# Appendix: Thickness-independent thermal wavefront of a heated lens plate

## Statement and conventions

A plane-parallel lens plate of thickness $L$ absorbs a total power $Q$. The absorption is uniform through the thickness and uniform inside a beam of radius $b$, and it vanishes outside the beam. The heat leaves through the rim of the plate; no heat crosses the two faces. In the steady state the optical path at the beam centre exceeds the optical path at the beam edge by

$$
W_0=\frac{Q\,\Gamma}{4\pi k},\qquad \Gamma=\frac{dn}{dT}+(n-1)\,\alpha\,(1+\nu).
$$

Here $k$ is the thermal conductivity, $n$ the refractive index at the working wavelength, $\alpha$ the linear expansion coefficient and $\nu$ Poisson's ratio. The derivative $dn/dT$ is taken at zero stress. At fixed $Q$ neither $L$ nor $b$ appears in $W_0$.

The following conventions hold throughout.

- The temperature rise $\vartheta$ is counted from a uniform reference temperature at which the plate is free of stress.
- Tensile stress and extension are positive. Young's modulus is $E$.
- A positive $W$ means a longer optical path than in the unheated plate.
- The surrounding medium has index 1 and is not changed by the heating.

Light crosses the plate at normal incidence between two fixed reference planes a distance $H$ apart. If the local thickness is $t$, the optical path is $nt+(H-t)$. To first order in the heating, its change is

$$
W=L\left[\frac{dn}{dT}\,\vartheta+(n-1)\,\varepsilon_z\right], \tag{1}
$$

where $\varepsilon_z$ is the relative change of thickness. The index change contains no stress-optic term. The factor $n-1$ arises because added plate material replaces an equal length of the surrounding medium.

The plate is thin in the sense of plane stress: the stress normal to the faces is zero, and the in-plane stresses do not vary through the thickness. Hooke's law with thermal expansion then gives

$$
\varepsilon_z=\alpha\vartheta-\frac{\nu}{E}\,(\sigma_1+\sigma_2), \tag{2}
$$

with $\sigma_1$ and $\sigma_2$ the normal stresses along any two perpendicular in-plane directions. Equations (1) and (2) are the common starting point. What remains is to find the temperature and the stress sum, or to obtain the path difference without finding them.

## First derivation: heat balance and nested hot cores

This route takes a circular plate of radius $R>b$, concentric with the beam. Its rim is held at the reference temperature and is free of traction.

### Temperature

The part of the absorbed power released within a radius $r<b$ is $Qr^2/b^2$. In the steady state this power crosses the cylinder of area $2\pi rL$ by conduction:

$$
-k\,(2\pi rL)\,\frac{d\vartheta}{dr}=Q\,\frac{r^2}{b^2}
\quad\Longrightarrow\quad
-\frac{d\vartheta}{dr}=\frac{Q\,r}{2\pi kLb^2}.
$$

Integration from the centre to the beam edge gives

$$
\vartheta(0)-\vartheta(b)=\frac{Q}{4\pi kL}. \tag{3}
$$

Outside the beam the whole power $Q$ crosses each cylinder, so $-d\vartheta/dr=Q/(2\pi kLr)$. With $\vartheta(R)=0$ the complete profile is

$$
\vartheta(r)=
\begin{cases}
\dfrac{Q}{4\pi kL}\left[1-\dfrac{r^2}{b^2}+2\ln\dfrac{R}{b}\right], & r\le b,\\[2ex]
\dfrac{Q}{2\pi kL}\ln\dfrac{R}{r}, & b\le r\le R.
\end{cases} \tag{4}
$$

The rim radius enters the temperature inside the beam as an additive constant, which drops out of (3).

### Thickness change caused by one hot core

Consider first a simpler temperature field: a concentric core of radius $s<R$ is warmer by $\tau$, and the rest of the plate has no temperature rise.

Inside the core the in-plane stress is uniform and equal in all in-plane directions, $\sigma_r=\sigma_\varphi=\sigma_i$. Outside the core the stresses

$$
\sigma_r=c\left(1-\frac{R^2}{r^2}\right),\qquad
\sigma_\varphi=c\left(1+\frac{R^2}{r^2}\right)
$$

satisfy radial equilibrium, $r\,d\sigma_r/dr+\sigma_r-\sigma_\varphi=0$, and leave the rim free of traction. They belong to the radial displacement

$$
u=\frac{c}{E}\left[(1-\nu)\,r+(1+\nu)\frac{R^2}{r}\right],
$$

whose derivative $du/dr$ and ratio $u/r$ reproduce the radial and hoop strains of Hooke's law.

Two conditions at $r=s$ fix the constants. Continuity of the radial stress requires

$$
\sigma_i=c\left(1-\frac{R^2}{s^2}\right).
$$

Continuity of the displacement is continuity of the hoop strain $u/r$:

$$
\alpha\tau+\frac{1-\nu}{E}\,\sigma_i=\frac{c}{E}\left[(1-\nu)+(1+\nu)\frac{R^2}{s^2}\right].
$$

Substitution of the first condition into the second cancels the terms $(1-\nu)c$. The remaining terms in $R^2/s^2$ add to $(1+\nu)+(1-\nu)=2$, so that

$$
c=\frac{E\alpha\tau}{2}\,\frac{s^2}{R^2},\qquad
\sigma_i=c-\frac{E\alpha\tau}{2}.
$$

The stress sum is $2\sigma_i$ inside the core and $2c$ outside it. Equation (2) therefore gives

$$
\varepsilon_z=
\begin{cases}
(1+\nu)\,\alpha\tau-\nu\alpha\tau\,s^2/R^2, & r<s,\\
-\nu\alpha\tau\,s^2/R^2, & s<r<R.
\end{cases} \tag{5}
$$

The colder surroundings compress the core in its plane. The compression adds $\nu\alpha\tau$ to the free thermal strain $\alpha\tau$ in the thickness direction. The finite rim adds a strain that is the same everywhere in the plate.

### Superposition

The profile (4) falls from the centre to zero at the rim. It is therefore a sum of concentric cores, in which the core with radius between $s$ and $s+ds$ carries the temperature step $\tau=-(d\vartheta/ds)\,ds$. A point at radius $r$ lies inside the cores with $s>r$, and their steps add up to $\vartheta(r)$. Linear elasticity permits the strains (5) to be added:

$$
\varepsilon_z(r)=(1+\nu)\,\alpha\,\vartheta(r)-\nu\alpha\bar\vartheta,\qquad
\bar\vartheta=\int_0^R\frac{s^2}{R^2}\left(-\frac{d\vartheta}{ds}\right)ds=\frac{2}{R^2}\int_0^R\vartheta\,s\,ds. \tag{6}
$$

The last equality follows by partial integration with $\vartheta(R)=0$. It identifies $\bar\vartheta$ as the mean temperature rise over the plate area.

### Wavefront

Insertion of (6) into (1) gives

$$
W(r)=L\,\Gamma\,\vartheta(r)-L\,(n-1)\,\nu\alpha\bar\vartheta .
$$

The last term does not depend on $r$ and shifts the whole wavefront without changing its shape. Subtraction of the value at the beam edge and use of (4) yield

$$
W(r)-W(b)=\frac{Q\,\Gamma}{4\pi k}\left(1-\frac{r^2}{b^2}\right),\qquad r\le b. \tag{7}
$$

At $r=0$ this is $W_0$. The temperature difference is proportional to $1/L$, and the path over which it acts is proportional to $L$; their product does not contain the thickness.

## Second derivation: a Poisson equation for the wavefront and a logarithmic weight

This route solves neither for the temperature nor for the stress. It finds the Laplacian of $W$ inside the beam and then extracts the path difference with one weighted integral. The symbol $\nabla^2$ denotes the Laplacian in the plane of the plate, and the indices $i,j$ run over its two Cartesian directions, with summation over repeated indices.

### Laplacian of the temperature

The absorbed power per volume inside the beam is $Q/(\pi b^2L)$. The temperature does not vary through the thickness, because the source is uniform in that direction, the faces pass no heat and the rim temperature does not vary through the thickness. The steady heat equation is then

$$
\nabla^2\vartheta=-\frac{Q}{\pi b^2Lk},\qquad r<b. \tag{8}
$$

### Laplacian of the thickness strain

Let $u_i$ be the in-plane displacement, $\varepsilon_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$ the in-plane strain and $e=\varepsilon_{11}+\varepsilon_{22}$ its trace. In plane stress, Hooke's law reads

$$
\sigma_{ij}=\frac{E}{1-\nu^2}\Big[(1-\nu)\,\varepsilon_{ij}+\nu e\,\delta_{ij}-(1+\nu)\,\alpha\vartheta\,\delta_{ij}\Big].
$$

Equilibrium without body forces is $\partial_i\sigma_{ij}=0$, hence also $\partial_i\partial_j\sigma_{ij}=0$. The definition of the strain gives $\partial_i\partial_j\varepsilon_{ij}=\nabla^2e$. The double divergence of Hooke's law thus becomes

$$
(1-\nu)\nabla^2e+\nu\nabla^2e-(1+\nu)\,\alpha\nabla^2\vartheta=0
\quad\Longrightarrow\quad
\nabla^2e=(1+\nu)\,\alpha\nabla^2\vartheta. \tag{9}
$$

The trace of Hooke's law is

$$
\sigma_{11}+\sigma_{22}=\frac{E}{1-\nu}\,(e-2\alpha\vartheta),
$$

and with it equation (2) turns into

$$
\varepsilon_z=\frac{(1+\nu)\,\alpha\vartheta-\nu e}{1-\nu}.
$$

Taking the Laplacian and using (9) leaves a factor $1-\nu$ in the numerator, which cancels the denominator:

$$
\nabla^2\varepsilon_z=\frac{(1+\nu)\alpha-\nu(1+\nu)\alpha}{1-\nu}\,\nabla^2\vartheta=(1+\nu)\,\alpha\,\nabla^2\vartheta. \tag{10}
$$

### Laplacian of the wavefront

Equations (1), (8) and (10) combine to

$$
\nabla^2W=L\,\Gamma\,\nabla^2\vartheta=-\frac{Q\,\Gamma}{\pi b^2k},\qquad r<b. \tag{11}
$$

The thickness has cancelled in the differential equation itself.

### Weighted integral

Take the weight $\psi=\ln(b/r)$. It is harmonic for $r>0$, vanishes at $r=b$ and has the radial derivative $-1/r$. Green's second identity on the ring $\delta<r<b$ reads

$$
\int\left(\psi\nabla^2W-W\nabla^2\psi\right)dA=\oint\left(\psi\,\partial_NW-W\,\partial_N\psi\right)d\ell,
$$

where $\partial_N$ is the derivative along the outward normal of the ring. The terms are as follows.

- The area term with $\nabla^2\psi$ is zero.
- On the outer circle $\psi=0$ and $\partial_N\psi=-1/b$. The contribution is $2\pi\langle W\rangle_b$, where $\langle W\rangle_b$ is the mean of $W$ around the beam edge.
- On the inner circle the outward normal points to the centre, so $\partial_N\psi=+1/\delta$. The second boundary term tends to $-2\pi W(0)$ as $\delta\to0$.
- The first boundary term on the inner circle is bounded by a constant times $\delta\ln(b/\delta)$ and tends to zero.

The limit $\delta\to0$ gives

$$
W(0)-\langle W\rangle_b=-\frac{1}{2\pi}\int_{r<b}\ln\!\left(\frac{b}{r}\right)\nabla^2W\,dA. \tag{12}
$$

With the constant Laplacian (11) and $\int_0^b r\ln(b/r)\,dr=b^2/4$, this becomes

$$
W(0)-\langle W\rangle_b=\frac{Q\,\Gamma}{\pi b^2k}\cdot\frac{b^2}{4}=\frac{Q\,\Gamma}{4\pi k}. \tag{13}
$$

If the plate, its cooling and its mounting are symmetric about the beam axis, $W$ is constant around the beam edge. The mean $\langle W\rangle_b$ is then $W(b)$, and (13) is the stated result.

## What each route assumes

Both routes share these premises:

- a steady state, with a conductivity that is isotropic and independent of temperature;
- absorption uniform through the thickness and across the beam, and faces that pass no heat;
- isotropic, linear elasticity in plane stress, with constant $\alpha$, $E$ and $\nu$;
- an index that depends on temperature but not on stress;
- straight rays at normal incidence, and path changes of first order in the heating.

They differ in what they require of the rest of the plate.

| | First derivation | Second derivation |
|---|---|---|
| Shape of the plate | circular, concentric with the beam | any shape that contains the beam |
| Rim temperature | uniform | any steady distribution that is uniform through the thickness |
| Rim forces | none | any in-plane forces compatible with plane stress |
| Method | explicit temperature and stress fields, superposed | differential equations inside the beam and one integral identity |
| Outcome | full profile (7) inside the beam | centre value minus mean over the beam edge (13) |

The second route admits the wider conditions because (11) and (12) refer to the beam area alone. A non-uniform rim temperature adds to $\vartheta$ a field that is harmonic inside the beam, and a harmonic field has equal centre value and ring mean. Such a field can make the wavefront differ from point to point along the beam edge, so the symmetry premise is needed to replace the mean by a single edge value. The first route has this symmetry from the start and in return supplies the shape of the wavefront.

## Consequences

**Form of the aberration.** The profile (7) is quadratic in $r$. A thin lens that focuses a collimated beam at distance $f$ must compensate the extra geometric path $\sqrt{f^2+r^2}-f$, which is $r^2/(2f)$ to second order in $r$. Comparison with (7) gives

$$
f=\frac{b^2}{2W_0}=\frac{2\pi k b^2}{Q\,\Gamma}.
$$

The heated plate converges the beam for $\Gamma>0$ and diverges it for $\Gamma<0$. The focal length depends on the beam radius, although $W_0$ does not.

**Root-mean-square value.** Over a uniformly weighted beam area, $r^2/b^2$ is distributed uniformly between 0 and 1. The variance of $1-r^2/b^2$ is then $1/12$, and the root-mean-square deviation of the wavefront from its mean is $|W_0|/\sqrt{12}$.

**Several plates.** If plates of equal $\Gamma$ and $k$ absorb powers $Q_1,Q_2,\dots$ under the stated premises, their centre-to-edge path differences add to $(Q_1+Q_2+\dots)\,\Gamma/(4\pi k)$. Dividing one plate into thinner ones at the same total absorbed power leaves the sum unchanged.

**Fixed incident power.** The cancellation refers to fixed $Q$. For a bulk absorption coefficient $A$, incident power $P$ and no reflection at the faces, the absorbed power is $P(1-e^{-AL})$, which is $APL$ to first order in $AL$. To that order $W_0=APL\,\Gamma/(4\pi k)$, and the wavefront grows in proportion to the thickness.

## Numerical example for a model plate

The example is an isotropic model plate for a projection lens at a vacuum wavelength of 193 nm. Its material parameters are assumed: conductivity 10 W/(m K), index 1.5, $dn/dT$ of -3 × 10⁻⁶ K$^{-1}$, expansion coefficient 2 × 10⁻⁵ K$^{-1}$ and Poisson's ratio 0.25. The results belong to this model and not to a particular material. The absorbed power is 50 mW, the beam radius 50 mm and the plate radius 100 mm.

The combined coefficient is $\Gamma=$ 9.50 × 10⁻⁶ K$^{-1}$. The index term alone contributes −1.19 nm to the centre-to-edge path difference, and the thickness term contributes 4.97 nm. The two have opposite signs, and their sum is $W_0=$ 3.78 nm, or 0.0196 wavelengths. The root-mean-square value is 1.09 nm, and the focal length of the heated plate is 331 km.

Three thicknesses, each below one fifth of the beam radius, give the following values. The last column is the product of thickness, $\Gamma$ and the temperature difference between centre and beam edge in the same row.

| Thickness (mm) | Centre minus beam edge (mK) | Centre minus rim (mK) | Path difference (nm) |
|---|---|---|---|
| 2 | 199 | 475 | 3.78 |
| 4 | 99.5 | 237 | 3.78 |
| 8 | 49.7 | 119 | 3.78 |

Each doubling of the thickness halves both temperature differences and leaves the path difference unchanged.

What does a change of the beam radius do to the wavefront at the same absorbed power? The plot shows the optical path relative to its value at the beam edge for three beam radii, with the material of the model plate, a plate radius of 100 mm and an absorbed power of 50 mW held fixed. All curves start at $W_0=$ 3.78 nm on the axis and cross zero at their own beam edge, so a wider beam has a flatter wavefront but the same centre-to-edge path difference.

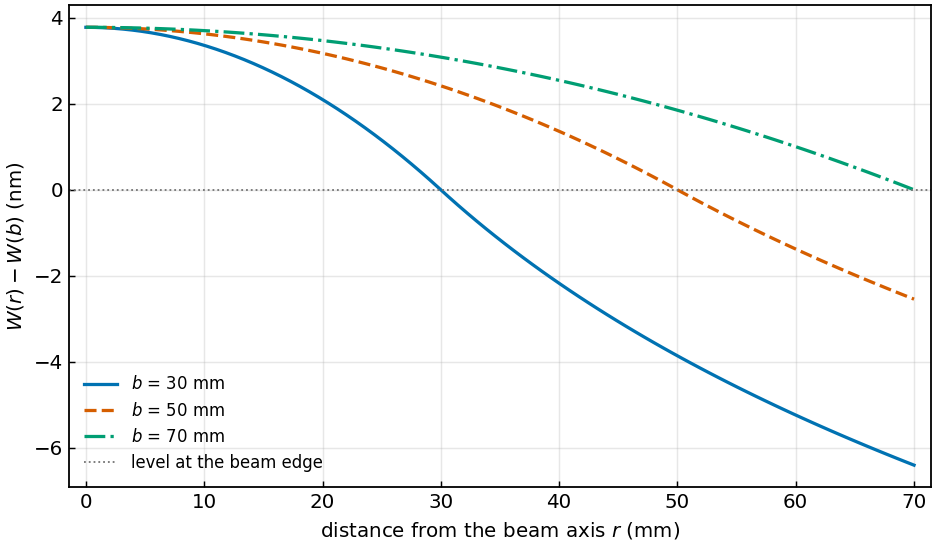

